## Junction-depth sensitivity in a chained implant and anneal

### Premises and conventions

Depth $x$ is measured from the surface into the crystal, logarithms are natural, and temperatures are absolute. Six premises define the model.

1. After the implant, the concentration of net donors is a Gaussian of dose $Q$ per area, mean depth $R_p$ and standard deviation $\Delta R_p>0$.
2. During the anneals the donors obey Fick's law. The diffusivity $D>0$ may change with time, but does not depend on depth or concentration.
3. The profile is treated on the whole line $-\infty<x<\infty$. A separate section below replaces this premise by a surface without flux.
4. No dopant is lost, and the net donor fraction stays fixed, so $Q$ is constant.
5. The acceptor background $N_B$ is uniform and does not change during the anneals.
6. The junction is metallurgical: it lies where the donor concentration $N(x)$ equals $N_B$.

The quantity sought is the response of the deeper junction depth $x_j$ to a small error in the final width $s$, with $Q$, $N_B$ and $R_p$ held fixed. The chain rule then carries this response back to the inputs of the implant and anneal models.

### The chain of steps keeps the profile Gaussian

Let $\Theta=\int D\,dt$ be the accumulated diffusion budget. For anneals $i=1,2,\dots$ with constant diffusivities $D_i$ and durations $t_i$ it is $\Theta=\sum_i D_i t_i$. Since $d\Theta=D\,dt$, the diffusion equation $\partial N/\partial t=D\,\partial^2N/\partial x^2$ becomes

$$\frac{\partial N}{\partial \Theta}=\frac{\partial^2 N}{\partial x^2}. \tag{1}$$

Consider the trial profile

$$N(x)=\frac{Q}{\sqrt{2\pi}\,s}\exp\!\left[-\frac{(x-R_p)^2}{2s^2}\right]. \tag{2}$$

Its derivative with respect to $s$ has a contribution $-N/s$ from the prefactor and $N(x-R_p)^2/s^3$ from the exponent:

$$\frac{\partial N}{\partial s}=\frac{N}{s}\left[\frac{(x-R_p)^2}{s^2}-1\right]. \tag{3}$$

Two derivatives with respect to $x$ give

$$\frac{\partial^2N}{\partial x^2}=\frac{N}{s^2}\left[\frac{(x-R_p)^2}{s^2}-1\right]=\frac1s\,\frac{\partial N}{\partial s}. \tag{4}$$

If $s$ depends on $\Theta$, then $\partial N/\partial\Theta=(\partial N/\partial s)(ds/d\Theta)$. Equation (1) is therefore satisfied when $ds/d\Theta=1/s$, that is, when $d(s^2)/d\Theta=2$. With $s=\Delta R_p$ at $\Theta=0$,

$$s^2=\Delta R_p^2+2\Theta, \tag{5}$$

which is $s^2=\Delta R_p^2+2Dt$ for one anneal at constant $D$. The trial profile is bounded and has the required initial form. Bounded solutions of the heat equation on the line are unique for bounded continuous initial data, so (2) with (5) is the profile after the chain.

### Position of the deeper junction

Setting $N(x_j)=N_B$ in (2) and taking the logarithm gives

$$\frac{(x_j-R_p)^2}{2s^2}=L,\qquad L=\ln\frac{Q}{\sqrt{2\pi}\,s\,N_B}. \tag{6}$$

The argument of the logarithm is the ratio of peak concentration to background. For $L>0$ the peak exceeds the background and (6) has two real roots, $R_p\pm s\sqrt{2L}$. The deeper one is

$$x_j=R_p+s\,u,\qquad u=\sqrt{2L}. \tag{7}$$

Thus $u$ is the distance from the peak to the junction in units of the width. For $L=0$ the two roots merge at the peak, and for $L<0$ there is no junction.

### Sensitivity to the width

The width enters (7) twice: as the factor $s$, and through the peak height inside $L$. Since $L$ contains $-\ln s$,

$$\frac{\partial L}{\partial s}=-\frac1s,\qquad
\frac{\partial u}{\partial s}=\frac{1}{u}\frac{\partial L}{\partial s}=-\frac{1}{s\,u}.$$

The second relation follows from $u^2=2L$. The product rule applied to (7) yields

$$\boxed{\;\frac{\partial x_j}{\partial s}=u+s\,\frac{\partial u}{\partial s}=\sqrt{2L}-\frac{1}{\sqrt{2L}}\;},\qquad L>0. \tag{8}$$

The first term is the outward stretching of the profile. The second is the retreat of the junction caused by the lower peak at fixed dose.

Implicit differentiation of $N(x_j,s)=N_B$ gives the same result by another route. Equation (2) gives $\partial N/\partial x=-N(x-R_p)/s^2$, which equals $-Nu/s$ at the junction. Equation (3) gives $\partial N/\partial s=N(u^2-1)/s$ there. Hence

$$\frac{\partial x_j}{\partial s}=-\frac{\partial N/\partial s}{\partial N/\partial x}=\frac{u^2-1}{u},$$

in agreement with (8).

### Where width errors cancel

The derivative (8) vanishes for $u=1$, hence for

$$L=\tfrac12,\qquad N_B=e^{-1/2}\,\frac{Q}{\sqrt{2\pi}\,s},\qquad x_j=R_p+s. \tag{9}$$

By (4), this junction sits at the inflection point of the Gaussian. There the curvature is zero, so a small increment of $\Theta$ leaves the concentration unchanged to first order. For $L>\tfrac12$ the junction lies in the convex tail, where broadening raises the concentration and moves the junction deeper. For $0<L<\tfrac12$ it lies in the concave core, where broadening lowers the concentration and makes the junction shallower.

The remaining error follows from the second derivative. Differentiating $u-1/u$ and using $\partial u/\partial s=-1/(su)$,

$$\frac{\partial^2x_j}{\partial s^2}=\left(1+\frac1{u^2}\right)\left(-\frac1{s\,u}\right)=-\frac{1+u^2}{s\,u^3}. \tag{10}$$

This is negative for every $L>0$. At fixed $Q$, $N_B$ and $R_p$, the depth is therefore a strictly concave function of the width, and its stationary point is its maximum. By (9) the maximum occurs at

$$s_*=\frac{Q}{\sqrt{2\pi e}\,N_B},\qquad x_{j,\max}=R_p+s_*.$$

Write $s=s_*(1+\varepsilon)$. Then $2L=1-2\ln(1+\varepsilon)$, and (7) becomes

$$x_j=R_p+s_*(1+\varepsilon)\sqrt{1-2\ln(1+\varepsilon)}.$$

The square root expands as $1-\varepsilon-\varepsilon^3/3+O(\varepsilon^4)$, because its second-order contributions $+\varepsilon^2/2$ and $-\varepsilon^2/2$ cancel. Multiplication by $1+\varepsilon$ gives

$$x_j=R_p+s_*\left[1-\varepsilon^2-\frac{\varepsilon^3}{3}+O(\varepsilon^4)\right]. \tag{11}$$

At the cancellation point a small width error $\delta s$ of either sign thus makes the junction shallower, by $(\delta s)^2/s_*$ to leading order.

### Sensitivity to the inputs of the simulators

The other partial derivatives of (7) follow from $\partial L/\partial\ln Q=1$ and $\partial L/\partial\ln N_B=-1$, together with $du=dL/u$. The total differential is

$$dx_j=dR_p+\frac{s}{u}\left(d\ln Q-d\ln N_B\right)+\left(u-\frac1u\right)ds. \tag{12}$$

For one anneal, differentiating (5) and dividing by $2s$ gives

$$ds=\frac{\Delta R_p}{s}\,d(\Delta R_p)+\frac{Dt}{s}\left(d\ln D+d\ln t\right). \tag{13}$$

The implant model contributes through $\Delta R_p$ and the diffusion model through $D$. Both contributions carry the same factor $u-1/u$, so both vanish at $L=\tfrac12$.

For an anneal at constant temperature $T$ with $D=D_0\exp(-E_a/k_BT)$, one has $\partial\ln D/\partial T=E_a/(k_BT^2)$. Equations (12) and (13) then give

$$\frac{\partial x_j}{\partial T}=\left(u-\frac1u\right)\frac{Dt}{s}\,\frac{E_a}{k_BT^2}. \tag{14}$$

If the errors of $R_p$, $\ln Q$, $\ln N_B$, $\Delta R_p$, $\ln D$ and $\ln t$ are uncorrelated, the variance of the linear form (12) is the sum of the squared coefficients times the variances:

$$\begin{aligned}
\mathrm{Var}\,x_j={}&\mathrm{Var}\,R_p+\frac{s^2}{u^2}\left(\mathrm{Var}\ln Q+\mathrm{Var}\ln N_B\right)\\
&+\left(u-\frac1u\right)^2\left[\frac{\Delta R_p^2}{s^2}\,\mathrm{Var}\,\Delta R_p+\frac{(Dt)^2}{s^2}\left(\mathrm{Var}\ln D+\mathrm{Var}\ln t\right)\right].
\end{aligned} \tag{15}$$

Two consequences concern calibration. First, the cancellation removes the width terms, while the errors of $R_p$, $Q$ and $N_B$ remain. At $u=1$ the coefficient of $d\ln Q$ is the full width $s$. An error in implant energy that shifts both $R_p$ and $\Delta R_p$ keeps its first part.

Second, suppose that $D$ is inferred from a measured depth while all other inputs are known. A depth error $\delta x$ then produces, to first order,

$$\delta\ln D=\frac{s}{Dt}\,\frac{\delta x}{u-1/u},\qquad u\neq1. \tag{16}$$

The right-hand side diverges as $u\to1$. The condition that protects a predicted depth from width errors also removes the first-order information about $D$ from a measured depth.

### A surface without flux

Now let the crystal occupy $x\ge0$ with zero dopant flux through $x=0$, and take $R_p>0$. Let $N(x;R_p)$ denote (2), and replace the initial profile by the same Gaussian plus its mirror image about the surface. The solution is

$$N_{\rm h}(x)=N(x;R_p)+N(x;-R_p).$$

Each term obeys (1), and the sum is even in $x$, so its slope vanishes at $x=0$. Its integral over $x\ge0$ equals $Q$, because the image restores the part of the first Gaussian that lies at negative $x$. The ratio of the two terms is

$$\rho(x)=\frac{N(x;-R_p)}{N(x;R_p)}=\exp\!\left(-\frac{2xR_p}{s^2}\right). \tag{17}$$

Both terms decrease for $x>R_p$, and $N_{\rm h}$ exceeds $N_B$ at the old junction $x_j$. The new junction therefore lies deeper, at $x_j+\delta$ with $\delta>0$. There

$$\ln N(x_j;R_p)-\ln N(x_j+\delta;R_p)=\ln[1+\rho(x_j+\delta)]<\rho(x_j).$$

The slope of $\ln N$ has magnitude $u/s$ at $x_j$ and a larger magnitude beyond it, so the left-hand side exceeds $u\delta/s$. This gives the bound

$$0<\delta<\frac{s}{u}\,\rho(x_j). \tag{18}$$

### Illustration: silicon implanted in p-type GaAs

Consider a model of silicon implanted in p-type GaAs with a dose of 10¹³ cm⁻². The following parameters are assumed, so the results belong to the model:

- net donors per implanted silicon atom: 0.8, independent of depth;
- mean depth $R_p$ = 300 nm and implant width $\Delta R_p$ = 80 nm;
- diffusivity $D$ = 3 × 10⁻¹⁴ cm²/s at the anneal temperature, the same for all backgrounds considered;
- activation energy $E_a$ = 2.5 eV.

The anneal lasts 600 s at 1123 K. The donor dose is $Q$ = 8.00 × 10¹² cm⁻². Equation (5) gives a final width $s$ = 100 nm, and the peak concentration is 3.19 × 10¹⁷ cm⁻³.

Wafer A has a given background of 10¹⁶ cm⁻³. Wafer B receives the same implant and anneal, but its background is chosen by (9), so that $L=\tfrac12$. As a test of the linear formula, $D$ is multiplied by 1.2. The width then becomes 104 nm, and the junction is recomputed from (7).

| Quantity | Wafer A | Wafer B |
|---|---|---|
| $N_B$ (cm⁻³) | 10¹⁶ | 1.94 × 10¹⁷ |
| $L$ | 3.46 | 1/2 |
| $x_j$ (nm) | 563 | 400 |
| $\partial x_j/\partial s$ | 2.25 | 0 |
| $\partial x_j/\partial\ln Q$ (nm) | 38.0 | 100 |
| shift from larger $D$, first order (nm) | 8.11 | 0 |
| shift from larger $D$, recomputed (nm) | 7.94 | −0.127 |

In wafer A the recomputed shift is smaller than the first-order one. The reason is concavity: $s$ is a concave function of $D$, and $x_j$ is an increasing concave function of $s$ while $L>\tfrac12$. Their composition is concave, so its tangent lies above it. In wafer B the junction becomes shallower, and the leading term $-(\delta s)^2/s_*$ of (11) gives −0.125 nm.

How does the junction depth of each wafer respond when the final width changes? The plot shows $x_j$ from (7) against $s$, with $Q$ = 8.00 × 10¹² cm⁻², $R_p$ = 300 nm and the backgrounds $N_B$ = 10¹⁶ cm⁻³ (wafer A) and 1.94 × 10¹⁷ cm⁻³ (wafer B) held fixed. The junction of wafer A moves deeper over the whole range, whereas that of wafer B is deepest at the marked width of 100 nm and becomes shallower on either side.

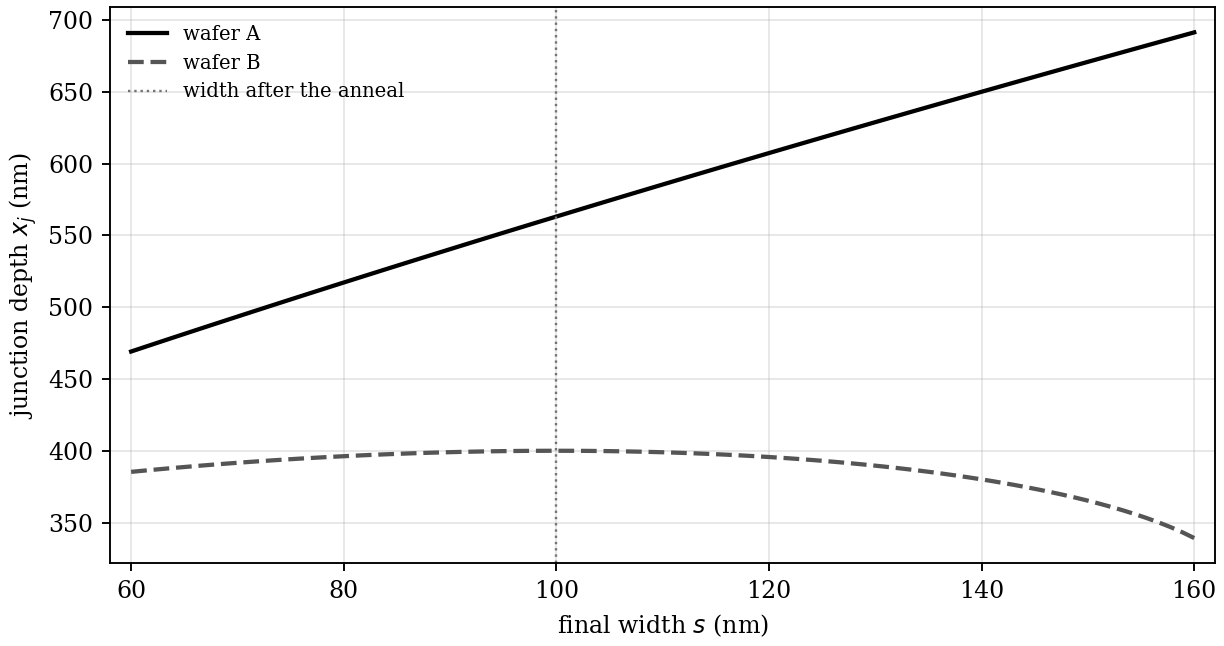

For wafer A, equation (14) gives a temperature sensitivity of 0.932 nm/K. If its junction depth is read with an error of 2 nm, equation (16) gives a relative error of 4.93 % in the inferred diffusivity. In wafer B the first-order response is zero. By the quadratic term of (11), a width error of 14.1 nm is needed there to displace the junction by the same 2 nm.

For a surface without flux, the bound (18) on the change of junction depth is 3.8 × 10⁻⁹ nm in wafer B and smaller in wafer A. The two wafers thus show the exchange expressed by (12): wafer B suppresses the response to the width, while its response to a relative dose error is larger by the factor $u$ = 2.63 of wafer A.